Dear colleague,

The first derivation in this letter is wrong. It takes the Ising coupling J for the exchange energy w and so doubles the consolute temperature Tc, the temperature above which a binary solution stays a single phase at every composition. The mended derivation comes after it.

MODEL AND CONVENTIONS

Atoms A and B, with mole fractions 1 − x and x, fill a rigid lattice without vacancies. Each site has z nearest neighbours, with z > 2, and the energy is a sum over nearest-neighbour pairs, with pair energies ε_AA, ε_BB and ε_AB. Define

w = ε_AB − (ε_AA + ε_BB)/2,   Ω = z N_A w.

Both are positive and independent of x and of the temperature T. Volume changes are left out. G is the Gibbs energy of mixing per mole of atoms, and R = N_A k.

Let y be the probability that a bond, read in a fixed direction, carries A first and B second. Then BA also has probability y, AA has 1 − x − y, and BB has x − y. A mole has z N_A/2 bonds, of which z N_A y are unlike, so the energy of mixing is z N_A w y = Ωy. The quasi-chemical entropy is

S/R = (z − 1)[x ln x + (1 − x) ln(1 − x)]
      − (z/2)[(1 − x − y) ln(1 − x − y) + (x − y) ln(x − y) + 2y ln y],

and G is the minimum of Ωy − TS over y.

WRONG ATTEMPT

Put s = +1 on A and s = −1 on B, and give each bond the energy −J s s′ with J > 0. A like bond has energy −J, an unlike bond +J. Turning one AA and one BB bond into two AB bonds costs four times J, and the minimum over y obeys

y²/[(1 − x − y)(x − y)] = exp(−4J/kT).

At x = 1/2 this gives y = (1/2)/[1 + exp(2J/kT)]. Exchanging A and B leaves y unchanged, so dy/dx = 0 there, and

(1/RT) d²G/dx² = −4(z − 1) + z/(1/2 − y) = 4 − 2z + 2z exp(−2J/kT).

The curvature vanishes at kTc = J/[(1/2) ln(z/(z − 2))]. Now J is the energy of an unlike bond, and so is w; hence J = w = Ω/(z N_A), and

Tc = Ω/[(z/2) R ln(z/(z − 2))].   (WRONG)

THE SYMPTOM

Let z grow at fixed Ω. Then w = Ω/(z N_A) tends to zero, and y differs from its random value x(1 − x) by an amount of order 1/z. The energy changes by the same order. The entropy at fixed x is greatest at the random value, so it changes by z times (1/z)², again of order 1/z. Therefore G must tend to the regular-solution form

G = Ωx(1 − x) + RT[x ln x + (1 − x) ln(1 − x)].

Since y is a smooth function of x and 1/z, the curvature tends to its regular value too. At x = 1/2 that is 4(RT − Ω/2), which vanishes at T = Ω/2R. But z ln(z/(z − 2)) tends to two, so the wrong formula tends to Ω/R, twice the required limit.

THE FAULTY LINE

The fault is "J = w". The exchange energy compares an unlike bond with the mean of two like bonds, whose energy is −J and not zero. Written for general pair energies, a bond has the energy a + b(s + s′) − J s s′, so that

ε_AA = a + 2b − J,   ε_BB = a − 2b − J,   ε_AB = a + J.

Hence w = (a + J) − (a − J), so that J = w/2, and the correct replacement is J = Ω/(2z N_A). The terms in a and b are linear in x when summed over the lattice and drop out of G.

MENDED DERIVATION

Work with w throughout. Setting the derivative of Ωy − TS with respect to y to zero gives

y²/[(1 − x − y)(x − y)] = exp(−2w/kT).

The second derivative, (zRT/2)[1/(1 − x − y) + 1/(x − y) + 2/y], is positive, so this is the minimum. The condition is quadratic in y, and its positive root is

y = 2x(1 − x)/(1 + β),   β = √{1 + 4x(1 − x)[exp(2w/kT) − 1]}.

Because the y-derivative vanishes, dG/dx follows by differentiating at fixed y:

(1/RT) dG/dx = −(z − 1) ln[x/(1 − x)] + (z/2) ln[(x − y)/(1 − x − y)].

Inserting y turns this into

(1/RT) dG/dx = (1 − z/2) ln[x/(1 − x)] + (z/2) ln[(β − 1 + 2x)/(β + 1 − 2x)].

For the last logarithm, use

β² − (1 − 2x)² = 4x(1 − x) exp(2w/kT),
β dβ/dx = 2(1 − 2x)[exp(2w/kT) − 1].

Its derivative is then 1/[βx(1 − x)], and

(1/RT) d²G/dx² = [1 − (z/2)(1 − 1/β)]/[x(1 − x)].

The curvature is negative where β exceeds z/(z − 2). At a given temperature β is largest at x = 1/2, where β = exp(w/kT), and this value falls as T rises. Cooling therefore brings the first instability at x = 1/2, when exp(w/kTc) = z/(z − 2):

Tc = Ω/[z R ln(z/(z − 2))].

Above Tc the curvature is positive at every composition and the solution is a single phase. Below Tc it is negative at x = 1/2 and the solution there lowers G by splitting.

At fixed Ω, Tc tends to zero as z approaches two from above. For large z it tends to Ω/2R, as the symptom demanded, and to first order in 1/z it equals (Ω/2R)(1 − 1/z).

The plot below shows Tc in units of the regular-solution value Ω/2R against z, from z = 3 upwards, with Ω held fixed. The mended curve rises towards 1, and the first-order form closes on it from above as z grows. The wrong curve is twice as high throughout and heads for 2.

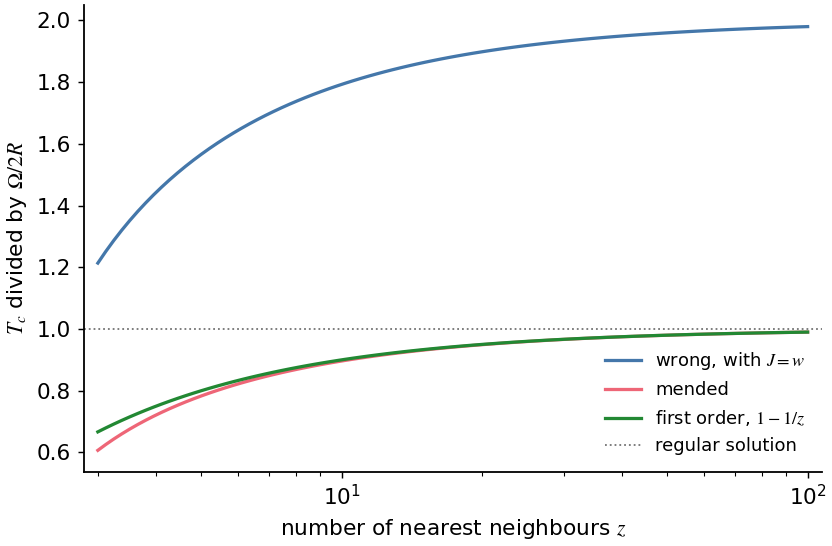

SIZE OF THE ERROR

Take a model fcc alloy of the Cu–Ni type: two metals on one fcc lattice, z = 12, with an assumed Ω = 10 kJ/mol that opens a miscibility gap. The temperatures below belong to this model, not to real Cu–Ni.

Regular solution, Ω/2R: 601.4 K
Quasi-chemical, mended: 549.7 K
Quasi-chemical, with the slip: 1099.5 K

The slip adds 549.7 K, as much as the mended value itself. The mended value is 0.9141 of the regular one; the first-order factor 1 − 1/z gives 0.9167.

Suppose you anneal this model alloy at 800 K with x = 1/2. The mended curvature (1/RT) d²G/dx² is 1.17, and the alloy stays a single phase. With J = w the curvature comes out as −1.32, and the calculation sends you looking for two phases that the model does not have.

The error also runs backwards. If you extract Ω from a measured Tc, the mended relation is Ω = z R Tc ln(z/(z − 2)); the wrong formula returns half of it.